# Open-circuit voltage of a solar cell from its external radiative efficiency

## The cell and the conventions

A model solar cell consists of a thin direct-gap semiconductor film between two contacts. Rates per area are multiplied by the elementary charge $q$ and written as positive current densities. The premises are:

- Illumination generates pairs at the rate $J_{sc}$, the short-circuit current density, at every voltage.
- The quasi-Fermi levels are split uniformly by $qV$, with $qV \gg kT$. The light that leaves the cell then corresponds to $J_{esc}(V) = J_0\,e^{qV/kT}$.
- A recombination event emits a photon with probability $Q_i$, the internal radiative yield.
- An emitted photon escapes with probability $p_e$, is reabsorbed and creates a new pair with probability $p_r$, or is absorbed parasitically without creating a pair with probability $p_a$. These add up to 1 and are the same for every emitted photon.

The external radiative efficiency, ERE, is the number of escaped photons per pair lost for good. A pair restored by reabsorption is not lost for good. Both ERE and $Q_i$ are taken at open circuit.

The radiative limit $V_{oc,rad}$ belongs to a reference cell with the same $J_{sc}$ and $J_0$, in which escape is the sole loss:

$$J_{sc} = J_0\,e^{qV_{oc,rad}/kT}.$$

The cell is at 300 K and has an ERE of 10⁻⁴. The assumed model parameters are a radiative limit of 1.10 V and probabilities of 0.05 for escape, 0.75 for reabsorption and 0.20 for parasitic absorption. What is its open-circuit voltage?

## An attempt that is wrong

> **Warning: this attempt contains an error, and its final voltage is wrong.**
>
> **Line 1.** The external and internal yields are related by
> $$\mathrm{ERE} = \frac{p_e Q_i}{1 - p_r Q_i}, \qquad\text{so}\qquad Q_i = \frac{\mathrm{ERE}}{p_e + p_r\,\mathrm{ERE}}.$$
> This gives an internal yield of 0.00200.
>
> **Line 2.** Recombination takes place inside the film, so the internal yield sets the voltage:
> $$qV_{oc} = qV_{oc,rad} + kT\ln Q_i.$$
>
> **Line 3.** The penalty is 161 mV, and the open-circuit voltage is 0.939 V. **(Wrong result.)**

**Pause and predict.** Suppose the cell really sat at this voltage. What fraction of the generated pairs would leave it as light?

## The symptom

Divide the escaping emission by the equation that defines the radiative limit:

$$\frac{J_{esc}(V)}{J_{sc}} = e^{q(V - V_{oc,rad})/kT}.$$

At the voltage of line 3 this fraction equals $Q_i$, which is 0.00200.

At open circuit no current leaves through the contacts, so pairs are lost for good at the rate $J_{sc}$. The same fraction is therefore the ERE by definition, and the ERE is 10⁻⁴. The attempt predicts 20.0 times as much escaping light as the cell emits. It contradicts its own data.

**Pause and predict.** Which of the three lines brought in the contradiction?

## The faulty line

It is line 2. Line 1 is correct, as the derivation below shows, and line 3 merely inserts numbers.

The yield $Q_i$ counts every emitted photon, including those that never leave the film. It also divides by every recombination event, including those whose pair is restored by reabsorption. The radiative limit is defined through escaping light and lasting losses, so the yield that belongs beside it must count the same two things.

## The mended derivation

**Step 1: list the losses.** The film emits photons at the total rate $J_{em} = J_{esc}/p_e$. Parasitic absorption removes $p_a J_{em}$. Recombination events occur at the rate $J_{em}/Q_i$, and the fraction $1 - Q_i$ of them is nonradiative, which removes $J_{em}(1-Q_i)/Q_i$.

**Pause and predict.** Does the reabsorbed part $p_r J_{em}$ belong in the list of lasting losses?

It does not. Each such event removes one pair and gives one back.

**Step 2: balance at open circuit.** Generation by the illumination equals the sum of escape, parasitic absorption and nonradiative recombination:

$$J_{sc} = J_{esc}\left[1 + \frac{p_a}{p_e} + \frac{1-Q_i}{p_e Q_i}\right].$$

Over a common denominator the bracket becomes

$$\frac{p_e Q_i + p_a Q_i + 1 - Q_i}{p_e Q_i} = \frac{1 - p_r Q_i}{p_e Q_i},$$

because $p_e + p_a = 1 - p_r$. Hence

$$\mathrm{ERE} = \frac{J_{esc}}{J_{sc}} = \frac{p_e Q_i}{1 - p_r Q_i}.$$

**Pause and predict.** Follow a single pair instead. What is its chance of ending as escaped light after any number of reabsorptions?

Each completed cycle of emission and reabsorption has probability $p_r Q_i$, and the final emission with escape has probability $p_e Q_i$. For $p_r Q_i < 1$ the sum is a geometric series with the same result:

$$p_e Q_i\sum_{n=0}^{\infty}(p_r Q_i)^n = \frac{p_e Q_i}{1 - p_r Q_i}.$$

**Step 3: solve for the voltage.** The balance now reads $J_0\,e^{qV_{oc}/kT} = \mathrm{ERE}\; J_{sc}$. Divide by $J_0\,e^{qV_{oc,rad}/kT} = J_{sc}$ and take the logarithm:

$$\boxed{\,qV_{oc} = qV_{oc,rad} + kT\ln(\mathrm{ERE})\,}$$

Each factor of ten lost in ERE lowers the voltage by $(kT/q)\ln 10$, which is 59.5 mV at 300 K.

**Pause and predict.** The ERE of this cell lies four decades below 1. Estimate the penalty before reading on.

**Step 4: insert the numbers.** The penalty is 238 mV, and the open-circuit voltage is 0.862 V. At this voltage the escaping fraction is 1.00 × 10⁻⁴, in agreement with the given ERE.

## The size of the error

Subtract the correct voltage from the wrong one and use the expression for $Q_i$ from line 1:

$$\Delta V = \frac{kT}{q}\ln\frac{Q_i}{\mathrm{ERE}} = \frac{kT}{q}\ln\frac{1}{p_e + p_r\,\mathrm{ERE}}.$$

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Yield inserted | 0.00200 | 10⁻⁴ |
| Penalty (mV) | 161 | 238 |
| Open-circuit voltage (V) | 0.939 | 0.862 |

The slip makes the voltage of this model cell too high by 77.4 mV. It hides 32.5 % of the true penalty.

Step 3 of the mended derivation is plotted here beside line 2 of the wrong attempt, as open-circuit voltage against ERE, with the temperature held at 300 K, the radiative limit at 1.10 V and the probabilities at $p_e$ = 0.05, $p_r$ = 0.75 and $p_a$ = 0.20. The wrong voltage lies above the correct one throughout. The gap is almost constant at low ERE and narrows toward the right end, where $Q_i = 1$, but it does not close.

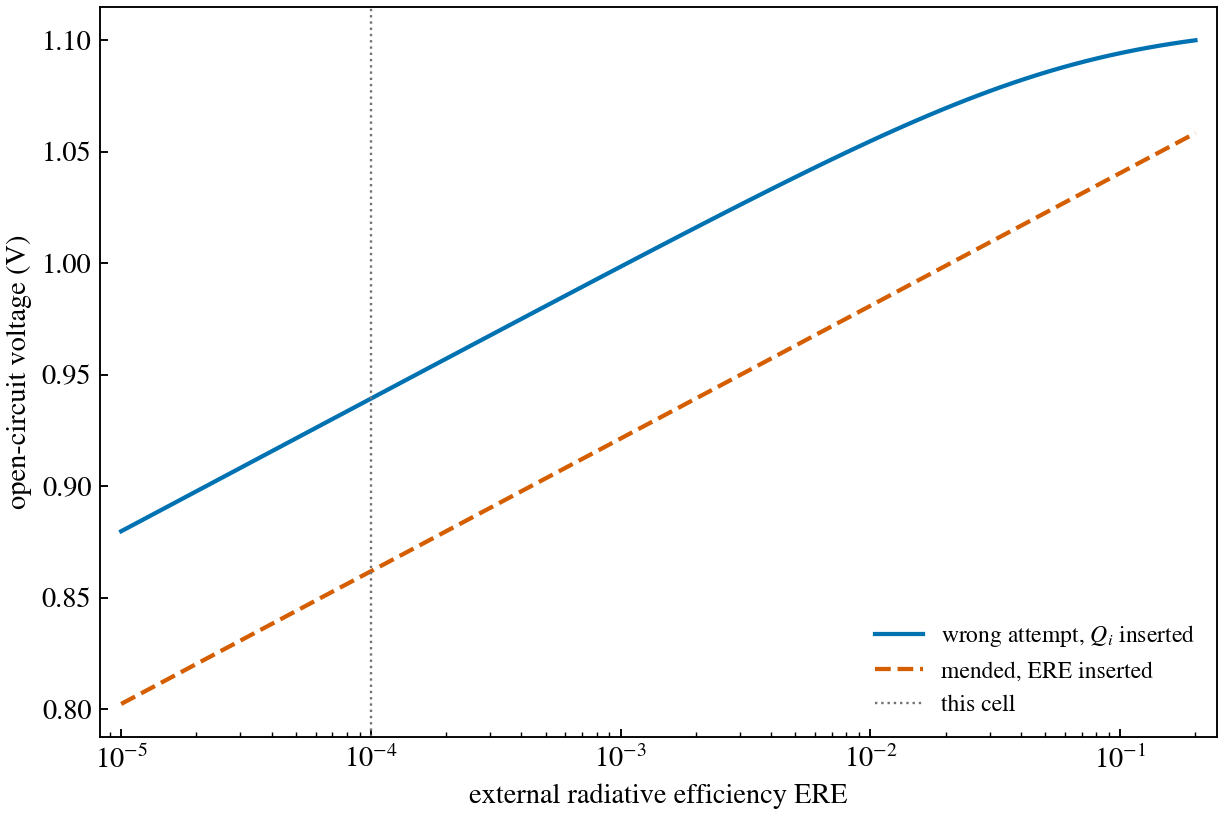

**Pause and predict.** Could the same slip ever make the voltage too low?

It could not. The difference of the two yields is

$$Q_i - \mathrm{ERE} = \frac{Q_i\,[\,p_a + p_r(1-Q_i)\,]}{1 - p_r Q_i} \ge 0.$$

The two yields coincide for $p_a = 0$ together with either $Q_i = 1$ or $p_r = 0$. In all other cases with $Q_i > 0$ and $p_e > 0$ the slip overestimates the voltage.

## Test yourself

Keep the three probabilities and the temperature, but let every recombination event be radiative, $Q_i = 1$. What penalty does each formula give?

**Answer.** The faulty formula gives none, since $\ln 1 = 0$. The correct one uses $\mathrm{ERE} = p_e/(1-p_r) = p_e/(p_e + p_a)$, which is 0.200, and gives a penalty of 41.6 mV. Reabsorbed photons get another chance to escape, while parasitically absorbed photons are lost and still cost voltage.